# Line defects as seeds: what if the Pt line is a row of nuclei?

Let Pt grow laterally from straight line defects of transferred graphene, with defect length $L$ per area. If every defect is covered by Pt along its whole length from the start, the bare fraction at lateral growth $R$ is

$$X_0=e^{-2LR}\quad\text{(random lines)},\qquad X_0=1-\frac{2R}{w}\quad\text{(parallel lines, spacing } w,\ R\le w/2).$$

This page drops the assumption of **continuous decoration** and puts separate nuclei on the lines.

## Premises

- "Random lines" means an isotropic Poisson process of infinite straight lines.
- Nuclei sit on the lines alone. They start together as points, and each covers a disc of radius $R$. Overlapping discs do not change each other's growth.
- In the corrected model the nuclei on each line form a Poisson process with mean spacing $a$, independent from line to line.

## Where the assumption enters

Pick a point on the surface and draw a disc of radius $R$ around it. The point is bare if the disc contains no Pt seed.

Let $p$ be the signed distance from the point to a line. The distances $p$ form a Poisson process with density $L$. This density gives the right defect length, because a line at distance $p$ has a chord $2\sqrt{R^2-p^2}$ in the disc, and

$$L\int_{-R}^{R}2\sqrt{R^2-p^2}\,dp=L\,\pi R^2 .$$

The number $N$ of lines that cross the disc is therefore Poisson distributed with mean $2LR$.

Now the assumption comes in: on a continuous seed, *one crossing line is enough* to cover the point. Bare then means $N=0$, which has probability $e^{-2LR}$. With separate nuclei, a line can cross the disc and have no nucleus on its chord.

## The correction

For a crossing line, $p$ is uniform between $-R$ and $R$. The chord holds no nucleus with probability $\exp(-2\sqrt{R^2-p^2}/a)$. Averaging over $p=uR$ gives

$$G(z)=\int_0^1 e^{-z\sqrt{1-u^2}}\,du,\qquad z=\frac{2R}{a}.$$

The point stays bare if all $N$ crossing lines miss it:

$$X=\sum_{N=0}^{\infty}e^{-2LR}\frac{(2LR)^N}{N!}\,G^N=e^{-2LR\,[1-G(z)]}.$$

For $R\gg a$, substitute $s=\sqrt{1-u^2}$ and expand the square root at small $s$, where the exponential has its weight:

$$G(z)=\int_0^1\frac{s\,e^{-zs}}{\sqrt{1-s^2}}\,ds=\frac{1}{z^2}+\frac{3}{z^4}+\dots$$

The first term gives the first correction:

$$\boxed{X\simeq\exp\!\left(-2LR+\frac{La^2}{2R}\right)}$$

The bare fraction rises. The exponent is that of a continuous seed with the shorter reach $R-a^2/(4R)$.

**Check by geometry.** Between two nuclei a gap $g$ apart, the film edge is scalloped. At distance $x$ along the line from the nearer nucleus, it lags by $R-\sqrt{R^2-x^2}\simeq x^2/(2R)$. The mean lag over the gap is $g^2/(24R)$. Random gaps have an exponential distribution with mean $a$, and each counts in proportion to its length, so the mean lag is

$$\frac{\langle g^3\rangle}{24R\,\langle g\rangle}=\frac{6a^3}{24Ra}=\frac{a^2}{4R}.$$

This is the loss of reach found above. Equally spaced nuclei would have $g=a$ and one sixth of this loss.

## Size for the graphene model

Take an assumed defect length per area $L=$ 0.01 nm⁻¹ and an assumed mean nucleus spacing $a=$ 10 nm. The results below belong to this model, not to a measured sample.

| $R$ (nm) | Continuous, $X_0$ | First correction | Full $G(z)$ |
|---|---|---|---|
| 20 | 0.6703 | 0.6873 | 0.6902 |
| 40 | 0.4493 | 0.4550 | 0.4553 |
| 80 | 0.2019 | 0.2032 | 0.2032 |

At $R=$ 40 nm, the full expression raises the bare fraction by 1.34 % of its continuous value. The loss of reach is 0.625 nm to first order.

The second term of $G$ is $3/z^2$ times the first. This ratio is 0.188 at $R=$ 20 nm and 0.0117 at $R=$ 80 nm, so the first correction improves as the film spreads.

The full increase in bare fraction passes through a maximum at $R<a$, while the first correction keeps rising towards small $R$. Both curves show $X/X_0-1$ for random lines, with $L=$ 0.01 nm⁻¹ and $a=$ 10 nm held fixed. Beyond $R=a$ they draw together and fall as the film spreads.

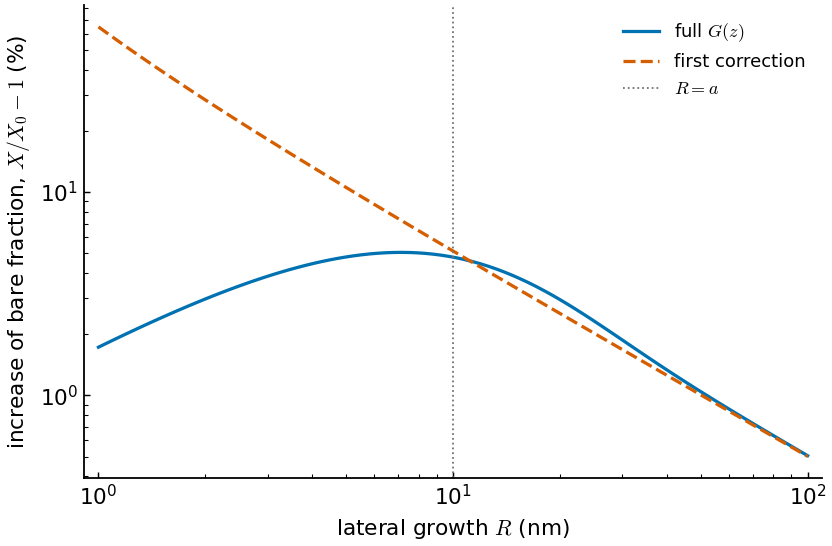

## Parallel lines: closure is lost at $R=w/2$

For $R\le w/2$, at most one line crosses the disc, apart from points of zero total area. A fraction $2R/w$ of the surface has such a line, and a fraction $G$ of that part stays bare:

$$X=1-\frac{2R}{w}+\frac{2R}{w}\,G(2R/a)\simeq1-\frac{2R}{w}+\frac{a^2}{2wR}.$$

At $R=w/2$ the continuous model gives full closure. Separate nuclei leave $G(w/a)\simeq(a/w)^2$ bare. With the same $L$, the spacing is $w=1/L=$ 100 nm. The first correction then leaves 1 % of the surface bare, and the full integral 1.04 %.